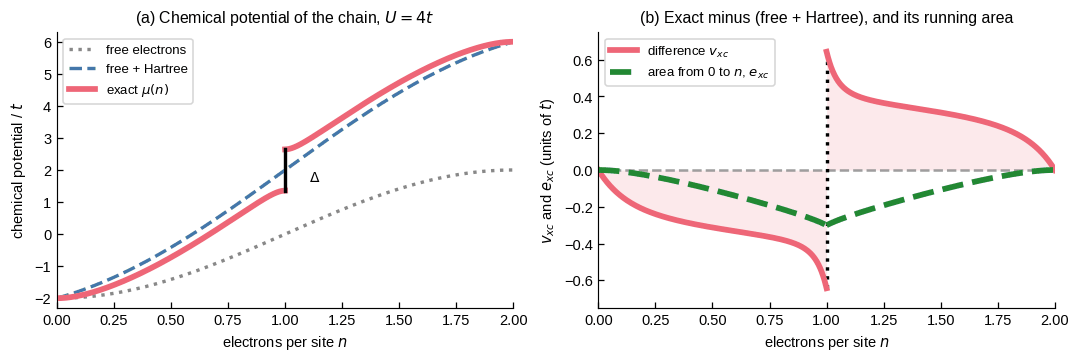

The system is the infinite uniform Hubbard chain with hopping $t$, on-site repulsion $U=4t$ and no magnetisation, solved exactly by Bethe ansatz. The table holds readings up to half filling, in units of $t$: panel (a) to about 0.1, panel (b) to about 0.01. The entry $1^-$ means the limit from below.

| $n$ | exact $\mu$ (a) | free + Hartree (a) | $v_{xc}$ (b) | $e_{xc}$ (b) |
|---|---|---|---|---|
| 0.25 | −1.6 | −1.3 | −0.24 | −0.04 |
| 0.50 | −0.7 | −0.4 | −0.31 | −0.11 |
| 0.75 | 0.4 | 0.7 | −0.36 | −0.19 |
| $1^-$ | 1.4 | 2.0 | −0.64 | read the green tip |

**The dotted and dashed curves: a reference without a gap.** The dotted curve is the filling of a cosine band. The dashed one adds the mean-field repulsion $Un/2=2tn$, a straight line. Both pass smoothly through $n=1$, so neither can supply any part of the black bar.

**The salmon curve in (a): where correlation acts.** Compare the rises between rows. From $n=0.50$ to $0.75$ the exact and dashed curves both climb by about $1.1t$. They run nearly parallel, and $v_{xc}$ hardly changes. In the next quarter the dashed curve climbs by $1.3t$ and the exact one by only $1.0t$. The exact curve is levelling off: its slope goes to zero as $n\to1^-$, so the compressibility, proportional to $dn/d\mu$, diverges just before the insulator is reached.

**The salmon curve in (b): what makes the plunge.** Since $v_{xc}$ is exact minus dashed, its slope at $n=1^-$ is zero minus the slope of the dashed curve:

$$\frac{dv_{xc}}{dn}\bigg|_{1^-}=0-\left(\pi t+\frac U2\right)\approx-5.1\,t .$$

The steep tail beside the dotted vertical line therefore has the slope of the smooth reference with its sign reversed. The exact chemical potential has stopped moving, and $v_{xc}$ must cancel the continued rise of band and Hartree terms.

**The green curve: how narrow the plunge is.** Green is the running area under salmon, so a difference between two green readings, divided by the step in $n$, is the mean $v_{xc}$ over that step. From $0.50$ to $0.75$ this gives $-0.08t/0.25=-0.32t$, in line with the neighbouring entries. Now read the green tip, subtract the entry above it and divide by 0.25 again. The mean lies closer to $-0.36t$, where the quarter begins, than to $-0.64t$, where it ends. Most of the interval is spent near the shallow value, and the drop is crowded against half filling.

**The jump: one gap, drawn three ways.** Exchanging electrons and holes turns $v_{xc}$ at filling $n$ into $-v_{xc}$ at $2-n$. The last row thus fixes the jump in (b):

$$\Delta=2\times0.64\,t\approx1.3\,t .$$

Measure the black bar in (a) against its axis and the same length comes out. It is the Mott gap, the cost of adding one electron plus the cost of removing one. In the green curve it appears a third time, as the change of slope at the tip, from $-0.64t$ to $+0.64t$.

**What the corner is worth in energy.** Suppose an approximate $e_{xc}$ followed the green curve everywhere except within $w=0.03$ of half filling, where a parabola rounded off the corner. Treating the two sides as straight lines of slope $\mp0.64t$, the parabola that joins them smoothly lifts the tip by

$$\frac{0.64\,t\times w}{2}=\frac{0.64\,t\times0.03}{2}\approx0.01\,t .$$

That is the precision to which the green curve was read here. Yet the rounded curve has a single slope at $n=1$, and its gap is zero instead of $1.3t$. An energy functional can be accurate to $0.01t$ per site at every filling and still turn this Mott insulator into a metal. To get the gap right, it must reproduce the two one-sided slopes at half filling as well as the energy.